\section*{The master exponential integral for two-electron atoms}

A Hylleraas-type wavefunction describes two electrons through three distances: that of each electron from the nucleus, and that between the electrons. Its matrix elements are six-dimensional integrals in which the third distance couples the two particles. All matrix elements of the Hamiltonian between such functions follow from one integral with three parameters. We evaluate this master integral, raise the powers of the distances by differentiating it, and lower a power by integrating it. We then use it to obtain the 1s--2s exchange integral of the two-electron ion C$^{4+}$.

\subsection*{Premises and notation}

We use Hartree atomic units. Lengths are measured in Bohr radii, $a_0$ = 0.05292 nm, and energies in hartrees, $E_\mathrm{h}$ = 27.2114 eV. The nucleus is a point charge $Z$ fixed at the origin, the electrons are nonrelativistic, and the particles interact through Coulomb forces. With the electrons at $\mathbf r_1$ and $\mathbf r_2$, write $r_1=|\mathbf r_1|$, $r_2=|\mathbf r_2|$ and $r_{12}=|\mathbf r_1-\mathbf r_2|$. The Hamiltonian is
\begin{equation}
H=-\frac12\nabla_1^2-\frac12\nabla_2^2-\frac{Z}{r_1}-\frac{Z}{r_2}+\frac{1}{r_{12}} .
\label{eq:H}
\end{equation}
By a Hylleraas-type wavefunction we mean a finite linear combination of terms
\begin{equation}
f=r_1^{\lambda}\,r_2^{\mu}\,r_{12}^{\nu}\,
e^{-\alpha r_1-\beta r_2-\gamma r_{12}} ,
\label{eq:basis}
\end{equation}
where $\lambda,\mu,\nu$ are non-negative integers and the real exponents have positive pair sums $\alpha+\beta$, $\beta+\gamma$ and $\gamma+\alpha$. A term that depends on $r_{12}$ is called explicitly correlated.

The product of two terms $f$ and $f'$ has the same form, with exponents $a=\alpha+\alpha'$, $b=\beta+\beta'$ and $g=\gamma+\gamma'$. We therefore define the family of integrals
\begin{equation}
I_{lmn}(a,b,g)=\int d^3r_1\,d^3r_2\;
r_1^{\,l-1}\,r_2^{\,m-1}\,r_{12}^{\,n-1}\,
e^{-ar_1-br_2-gr_{12}} ,
\label{eq:family}
\end{equation}
with both positions running over all space. In this convention an index 0 stands for an inverse first power, and an index 1 means that the distance is absent from the prefactor. The master integral is $I_{000}$.

If the overlap $\int ff'\,d^3r_1\,d^3r_2$ is $I_{lmn}$, then $l,m,n\ge1$. Each Coulomb term in \eqref{eq:H} lowers one index by one. The nuclear attraction is thus $-Z(I_{l-1,m,n}+I_{l,m-1,n})$, and the electron repulsion is $I_{l,m,n-1}$.

After integration by parts, the kinetic matrix element is the integral of $\frac12(\nabla_1f\cdot\nabla_1f'+\nabla_2f\cdot\nabla_2f')$. Let $\mathbf e_1$ and $\mathbf e_{12}$ be the unit vectors along $\mathbf r_1$ and $\mathbf r_1-\mathbf r_2$. The chain rule and the law of cosines give
\begin{equation}
\nabla_1f=\frac{\partial f}{\partial r_1}\,\mathbf e_1
+\frac{\partial f}{\partial r_{12}}\,\mathbf e_{12},
\qquad
\mathbf e_1\cdot\mathbf e_{12}=\frac{r_1^2+r_{12}^2-r_2^2}{2r_1r_{12}} ,
\end{equation}
and likewise for electron 2 with the labels exchanged. The partial derivatives of $f$ are again combinations of terms of the form \eqref{eq:basis}, and the scalar product brings in at most one inverse power of each distance. Every matrix element of $H$ is therefore a finite combination of integrals $I_{lmn}$ with $l,m,n\ge0$.

\subsection*{Step 1: from six variables to three}

The integrand of \eqref{eq:family} depends on the size and shape of the triangle formed by the nucleus and the two electrons. It does not depend on the orientation of that triangle, so the three orientation angles can be integrated at once.

Describe $\mathbf r_1$ in spherical coordinates, with solid-angle element $d\Omega_1$. For each $\mathbf r_1$, describe $\mathbf r_2$ in spherical coordinates whose polar axis points along $\mathbf r_1$, with polar angle $\theta$ and azimuth $\varphi$. Then
\begin{equation}
d^3r_1\,d^3r_2=r_1^2\,dr_1\,d\Omega_1\;r_2^2\,dr_2\,\sin\theta\,d\theta\,d\varphi .
\end{equation}
The integral over $\Omega_1$ gives $4\pi$ and that over $\varphi$ gives $2\pi$. The remaining angle is tied to $r_{12}$ by the law of cosines, which we differentiate at fixed $r_1$ and $r_2$:
\begin{equation}
r_{12}^2=r_1^2+r_2^2-2r_1r_2\cos\theta ,
\qquad
\sin\theta\,d\theta=\frac{r_{12}\,dr_{12}}{r_1r_2} .
\end{equation}
As $\theta$ runs from $0$ to $\pi$, the distance $r_{12}$ increases from $|r_1-r_2|$ to $r_1+r_2$. For any non-negative or integrable function $G$ of the three distances,
\begin{equation}
\int d^3r_1\,d^3r_2\,G
=8\pi^2\int_0^\infty\! dr_1\int_0^\infty\! dr_2
\int_{|r_1-r_2|}^{r_1+r_2}\! dr_{12}\;r_1r_2r_{12}\,G .
\label{eq:volume}
\end{equation}
The weight $r_1r_2r_{12}$ cancels the three offsets $-1$ in the powers of \eqref{eq:family}. For the master integral, a pure exponential is left.

\subsection*{Step 2: making the limits independent}

The limits in \eqref{eq:volume} still couple the variables. They express the three triangle inequalities: no side exceeds the sum of the other two. We take half the margin in each inequality as a new variable, which defines the perimetric coordinates
\begin{equation}
u=\frac{r_2+r_{12}-r_1}{2},\qquad
v=\frac{r_{12}+r_1-r_2}{2},\qquad
w=\frac{r_1+r_2-r_{12}}{2} .
\end{equation}
Adding these in pairs inverts the transformation:
\begin{equation}
r_1=v+w,\qquad r_2=w+u,\qquad r_{12}=u+v .
\label{eq:inverse}
\end{equation}
The triangle inequalities now read $u\ge0$, $v\ge0$ and $w\ge0$. Conversely, any three non-negative values of $u,v,w$ give, through \eqref{eq:inverse}, three non-negative distances that obey those inequalities. The region of integration thus maps one-to-one onto the octant in which each new variable runs independently from $0$ to $\infty$. The Jacobian is constant:
\begin{equation}
\frac{\partial(r_1,r_2,r_{12})}{\partial(u,v,w)}
=\det\begin{pmatrix}0&1&1\\1&0&1\\1&1&0\end{pmatrix}=2 .
\end{equation}
Because the transformation is linear, the argument of the exponential stays linear. Collecting the coefficients of $u$, $v$ and $w$ gives
\begin{equation}
ar_1+br_2+gr_{12}=pu+qv+sw ,
\end{equation}
where we have introduced the pair sums
\begin{equation}
p=b+g,\qquad q=g+a,\qquad s=a+b .
\label{eq:pairs}
\end{equation}
The angular factor $8\pi^2$ and the Jacobian combine to $16\pi^2$, and the whole family becomes
\begin{equation}
I_{lmn}=16\pi^2\int_0^\infty\!\!\int_0^\infty\!\!\int_0^\infty
(v+w)^l\,(w+u)^m\,(u+v)^n\,e^{-pu-qv-sw}\,du\,dv\,dw .
\label{eq:octant}
\end{equation}

\subsection*{Step 3: the master integral}

For $l=m=n=0$ the integrand of \eqref{eq:octant} is a product of three one-variable exponentials. Tonelli's theorem states that a non-negative measurable function may be integrated one variable at a time, in any order. The three integrals give $1/p$, $1/q$ and $1/s$, so
\begin{equation}
\boxed{\;
I_{000}=\int d^3r_1\,d^3r_2\,
\frac{e^{-ar_1-br_2-gr_{12}}}{r_1\,r_2\,r_{12}}
=\frac{16\pi^2}{(a+b)(b+g)(g+a)}\;}
\label{eq:master}
\end{equation}
provided that
\begin{equation}
a+b>0,\qquad b+g>0,\qquad g+a>0 .
\label{eq:domain}
\end{equation}
If one pair sum is zero or negative, its one-variable integral is infinite, and so is $I_{000}$. Condition \eqref{eq:domain} is therefore necessary as well as sufficient for real parameters. It holds for the product of any two terms \eqref{eq:basis}, because the pair sums of the two factors add.

The condition allows one of the three parameters to be zero or negative. For positive $a$ and $b$, it requires $g>-\min(a,b)$. The value $g=0$, which describes a product of uncorrelated orbitals, then lies inside the domain, and we may differentiate with respect to $g$ there.

\subsection*{Step 4: higher powers by differentiation}

Applying $-\partial/\partial a$ to the exponential in \eqref{eq:family} multiplies it by $r_1$. In the same way $-\partial/\partial b$ supplies $r_2$, and $-\partial/\partial g$ supplies $r_{12}$. To move these derivatives outside the integral, we need an integrable bound on the differentiated integrand that holds throughout a neighbourhood of the chosen parameters.

Take a point that satisfies \eqref{eq:domain}, and let each of $a,b,g$ vary by less than one quarter of the smallest of $p,q,s$. Each pair sum then keeps more than half of its value. In the form \eqref{eq:octant}, any given derivative of the integrand is bounded by a fixed polynomial in $u,v,w$ times $e^{-(pu+qv+sw)/2}$, which is integrable over the octant. The dominated convergence theorem then permits differentiation under the integral sign to every order:
\begin{equation}
I_{lmn}=\left(-\frac{\partial}{\partial a}\right)^{l}
\left(-\frac{\partial}{\partial b}\right)^{m}
\left(-\frac{\partial}{\partial g}\right)^{n}
\frac{16\pi^2}{(a+b)(b+g)(g+a)} ,
\qquad l,m,n\ge0 .
\label{eq:derivative}
\end{equation}
The three parameters are independent during differentiation. Special values such as $a=b$ or $g=0$ are inserted afterwards.

By \eqref{eq:pairs}, each parameter enters two of the pair sums. The first derivatives are therefore
\begin{equation}
I_{100}=I_{000}\left(\frac1q+\frac1s\right),\quad
I_{010}=I_{000}\left(\frac1p+\frac1s\right),\quad
I_{001}=I_{000}\left(\frac1p+\frac1q\right).
\label{eq:first}
\end{equation}
Applying $-\partial/\partial b$ to $I_{100}$ with the product rule gives the Coulomb repulsion integral of two exponentials,
\begin{equation}
I_{110}=I_{000}\left[\left(\frac1p+\frac1s\right)
\left(\frac1q+\frac1s\right)+\frac1{s^2}\right].
\label{eq:I110}
\end{equation}

The last formula in \eqref{eq:first} checks the prefactor $16\pi^2$. At $g=0$ it gives $I_{001}=16\pi^2/(a^2b^2)$. In this case $r_{12}$ is absent from \eqref{eq:family}, so the integral is a product of two one-electron integrals. These are $\int d^3r\,e^{-ar}/r=4\pi/a^2$ and $4\pi/b^2$, and their product agrees.

The general derivative can be written as a finite sum. Expand the three powers in \eqref{eq:octant} by the binomial theorem, taking $v^iw^{l-i}$ from the first, $w^ju^{m-j}$ from the second and $u^kv^{n-k}$ from the third. Each resulting term factorises, and $\int_0^\infty u^Ne^{-pu}\,du=N!/p^{N+1}$ gives
\begin{equation}
\begin{split}
I_{lmn}=16\pi^2\sum_{i=0}^{l}\sum_{j=0}^{m}\sum_{k=0}^{n}
&\binom{l}{i}\binom{m}{j}\binom{n}{k}\,
\frac{(m-j+k)!}{p^{\,m-j+k+1}}\\
&\times\frac{(n-k+i)!}{q^{\,n-k+i+1}}\,
\frac{(l-i+j)!}{s^{\,l-i+j+1}} .
\end{split}
\label{eq:sum}
\end{equation}
Every term is positive in the domain \eqref{eq:domain}, so no cancellation occurs within the sum. In each term the powers of $p$, $q$ and $s$ in the denominator add up to $l+m+n+3$. Multiplying $a$, $b$ and $g$ by a common positive factor therefore divides $I_{lmn}$ by that factor raised to the power $l+m+n+3$.

\subsection*{Step 5: a lower power by integration}

The expectation value of the squared repulsion contains $1/r_{12}^2$ and can require the index $n=-1$, which \eqref{eq:derivative} does not cover. Differentiation with respect to $g$ raised the power of $r_{12}$, and integration lowers it. For $r_{12}>0$,
\begin{equation}
\frac{e^{-gr_{12}}}{r_{12}}=\int_g^\infty e^{-t\,r_{12}}\,dt .
\end{equation}
Insert this into \eqref{eq:family}. The integrand is non-negative, so Tonelli's theorem lets us do the spatial integrals first:
\begin{equation}
I_{l,m,n-1}(a,b,g)=\int_g^\infty I_{lmn}(a,b,t)\,dt .
\label{eq:lower}
\end{equation}
Raising $g$ to $t$ cannot decrease a pair sum, so \eqref{eq:domain} holds along the whole path. For $l=m=n=0$ and $a\ne b$, we split the master integral into partial fractions:
\begin{equation}
I_{000}(a,b,t)=\frac{16\pi^2}{(a+b)(a-b)}
\left(\frac1{b+t}-\frac1{a+t}\right).
\end{equation}
The bracket has the antiderivative $\ln[(b+t)/(a+t)]$, which tends to zero as $t\to\infty$. The lower limit contributes with a minus sign, which inverts the argument of the logarithm:
\begin{equation}
\boxed{\;
I_{0,0,-1}=\int d^3r_1\,d^3r_2\,
\frac{e^{-ar_1-br_2-gr_{12}}}{r_1\,r_2\,r_{12}^2}
=\frac{16\pi^2}{a^2-b^2}\,\ln\frac{a+g}{b+g}\;}
\label{eq:log}
\end{equation}
The logarithm and $a^2-b^2$ both have the sign of $a-b$. The result is thus positive and unchanged when $a$ and $b$ are exchanged, as the integral itself is.

For $a=b$, the integrand of \eqref{eq:lower} is $8\pi^2/[a(a+t)^2]$, and direct integration gives
\begin{equation}
I_{0,0,-1}(a,a,g)=\frac{8\pi^2}{a(a+g)} .
\label{eq:logequal}
\end{equation}
This equals the limit of \eqref{eq:log} as $b\to a$, so the apparent singularity there is removable.

Higher powers of $r_1$ and $r_2$ follow from \eqref{eq:lower} with $l$ or $m$ positive. For example, set $a=b=c>0$ in \eqref{eq:I110} and integrate from $g=0$:
\begin{equation}
\begin{split}
I_{1,1,-1}(c,c,0)&=16\pi^2\int_0^\infty\left[\frac{1}{2c(c+t)^4}
+\frac{1}{2c^2(c+t)^3}+\frac{1}{4c^3(c+t)^2}\right]dt\\
&=\frac{16\pi^2}{c^4}\left(\frac16+\frac14+\frac14\right)
=\frac{32\pi^2}{3c^4} .
\end{split}
\end{equation}

The power of $r_{12}$ in \eqref{eq:log} cannot be lowered again. By \eqref{eq:log} and \eqref{eq:logequal}, the product $t\,I_{0,0,-1}(a,b,t)$ tends to $16\pi^2/(a+b)$ as $t\to\infty$. A second application of \eqref{eq:lower} therefore diverges logarithmically, and $I_{0,0,-2}$ is infinite.

How does the power of $r_{12}$ change the way the integral depends on $g$? The figure shows $I_{001}$, $I_{000}$ and $I_{0,0,-1}$ against the pair sum $p=b+g$ at fixed $a=3$ and $b=2$: at the edge of the domain, $p\to0$, they diverge as $1/p^2$, $1/p$ and $\ln(1/p)$, respectively. At large $p$ they fall as $1/p^3$, $1/p^2$ and $1/p$, so each lowering of the index costs one power of decay, and the last curve falls too slowly to be integrated again.

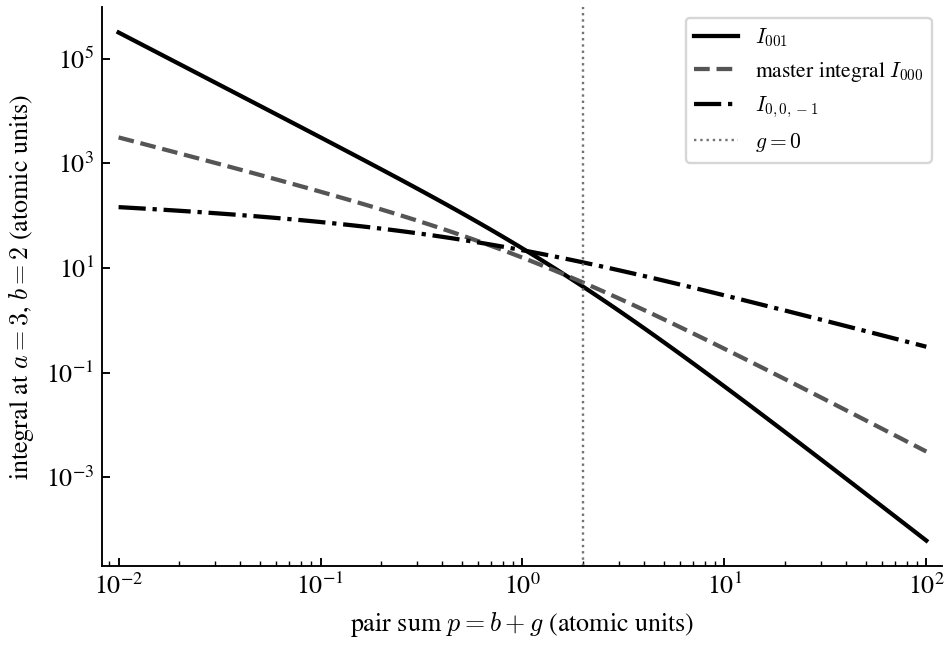

\subsection*{Step 6: the 1s--2s exchange integral}

As a model of the 1s2s configuration, we place the electrons in unscreened hydrogen-like orbitals of nuclear charge $Z$:
\begin{equation}
\phi_1(r)=\sqrt{\frac{Z^3}{\pi}}\;e^{-Zr},\qquad
\phi_2(r)=\sqrt{\frac{Z^3}{8\pi}}\left(1-\frac{Zr}{2}\right)e^{-Zr/2} .
\end{equation}
These are orthonormal eigenfunctions of $-\frac12\nabla^2-Z/r$, with energies $-Z^2/2$ and $-Z^2/8$. From them we form the normalised combinations
\begin{equation}
\Psi_\pm=\frac{1}{\sqrt2}\left[\phi_1(r_1)\phi_2(r_2)\pm\phi_2(r_1)\phi_1(r_2)\right],
\end{equation}
which are Hylleraas-type functions with $\nu=\gamma=0$. The Pauli principle requires the product of spatial and spin functions to change sign when the electrons are exchanged. Hence $\Psi_+$ goes with the antisymmetric spin singlet, and $\Psi_-$ with the symmetric spin triplet.

In the expectation value of \eqref{eq:H}, the one-electron terms give the sum of the orbital energies. The repulsion gives two equal direct terms and two equal cross terms, each with weight one half. Therefore
\begin{equation}
E_\pm=\langle\Psi_\pm|H|\Psi_\pm\rangle=-\frac{5Z^2}{8}+J\pm K ,
\label{eq:energies}
\end{equation}
with the direct and exchange integrals
\begin{equation}
J=\int d^3r_1\,d^3r_2\,\frac{\phi_1(r_1)^2\,\phi_2(r_2)^2}{r_{12}},
\qquad
K=\int d^3r_1\,d^3r_2\,\frac{\rho(r_1)\,\rho(r_2)}{r_{12}} .
\label{eq:JK}
\end{equation}
Here $\rho=\phi_1\phi_2$ is the overlap density. The integral $J$ is a combination of the finite quantities $I_{1m0}(2Z,Z,0)$ and cancels in the difference, leaving $K=\frac12(E_+-E_-)$. Multiplying the orbitals gives
\begin{equation}
\rho(r)=A\left(1-\frac{Zr}{2}\right)e^{-cr},\qquad
A=\frac{Z^3}{\sqrt8\,\pi},\qquad c=\frac{3Z}{2} .
\end{equation}
The product $\rho(r_1)\rho(r_2)$ contains the polynomial $1-\frac{Z}{2}(r_1+r_2)+\frac{Z^2}{4}r_1r_2$. Its terms correspond to $I_{110}$, $I_{210}$, $I_{120}$ and $I_{220}$, all at $a=b=c$ and $g=0$. Exchanging the electron labels shows that $I_{120}=I_{210}$ at this point, so
\begin{equation}
K=\frac{Z^6}{8\pi^2}\left[I_{110}-Z\,I_{210}+\frac{Z^2}{4}\,I_{220}\right].
\label{eq:Kterms}
\end{equation}

To evaluate the three integrals, put $n=0$, $p=q=c$ and $s=2c$ in \eqref{eq:sum}, and rename the summation index $i$ as $l-i$. The factorials then combine into a single binomial coefficient:
\begin{equation}
I_{lm0}(c,c,0)=\frac{8\pi^2\,l!\,m!}{c^{\,l+m+3}}
\sum_{i=0}^{l}\sum_{j=0}^{m}W_{ij},
\qquad
W_{ij}=\frac{1}{2^{i+j}}\binom{i+j}{i} .
\end{equation}
For $i,j=0,1,2$ the weights are
\begin{equation}
W=\begin{pmatrix}
1&1/2&1/4\\
1/2&1/2&3/8\\
1/4&3/8&3/8
\end{pmatrix}.
\end{equation}
The upper left two-by-two block sums to $5/2$, the first two columns sum to $25/8$, and the whole array sums to $33/8$. It follows that
\begin{equation}
I_{110}=\frac{20\pi^2}{c^5},\qquad
I_{210}=\frac{50\pi^2}{c^6},\qquad
I_{220}=\frac{132\pi^2}{c^7} .
\label{eq:three}
\end{equation}
Substituting into \eqref{eq:Kterms} and using $Z/c=2/3$, we obtain
\begin{equation}
K=\frac{Z^6}{8c^5}\left[20-\frac{100}{3}+\frac{44}{3}\right]
=\frac{Z^6}{6c^5}=\frac{16}{729}\,Z .
\label{eq:K}
\end{equation}
Since $K$ is positive, \eqref{eq:energies} places the triplet below the singlet.

Poisson's equation provides a check that does not use the master integral. In \eqref{eq:JK}, the integral over $\mathbf r_2$ is the electrostatic potential $V$ of the density $\rho$. It is the unique solution of $\nabla^2V=-4\pi\rho$ that is regular at the origin and vanishes at infinity. Because $Z/2=c/3$, differentiation confirms that this solution is
\begin{equation}
V(r)=\frac{4\pi A}{3c^2}\,(1+cr)\,e^{-cr} .
\end{equation}
The remaining integral, with $x=cr$, is
\begin{equation}
K=4\pi\int_0^\infty\rho\,V\,r^2\,dr
=\frac{16\pi^2A^2}{3c^5}\int_0^\infty x^2\left(1-\frac{x}{3}\right)(1+x)\,e^{-2x}\,dx .
\end{equation}
The integral over $x$ equals $1/4$, and $A^2=Z^6/(8\pi^2)$. This gives $K=Z^6/(6c^5)$, in agreement with \eqref{eq:K}.

\subsection*{Numerical illustration: C$^{4+}$}

The ion C$^{4+}$ has two electrons and nuclear charge $Z=6$. The overlap density has the exponent $c=9.0$ in inverse Bohr radii, which corresponds to a decay length of 5.88 pm. The pair sums are $c$, $c$ and $2c$, so condition \eqref{eq:domain} is met. Inserting \eqref{eq:three} into \eqref{eq:Kterms}, keeping the terms in the same order and restoring the energy unit, we find
\begin{equation}
K=\left(1.97531-3.29218+1.44856\right)E_\mathrm{h}
=0.13169\,E_\mathrm{h} .
\end{equation}
The alternating signs come from the factor $1-Zr/2$, which produces the radial node of the 2s orbital. The magnitudes of the three terms add up to 51 times $K$. A relative error of at most $\varepsilon$ in each term therefore produces a relative error of at most $51\,\varepsilon$ in their sum.

In the model of a fixed point nucleus, nonrelativistic electrons and unscreened hydrogen-like orbitals, the 1s--2s exchange integral of C$^{4+}$ is $K$ = 3.583 eV. The energy expectation value of the triplet lies below that of the singlet by $E_+-E_-$ = 7.167 eV.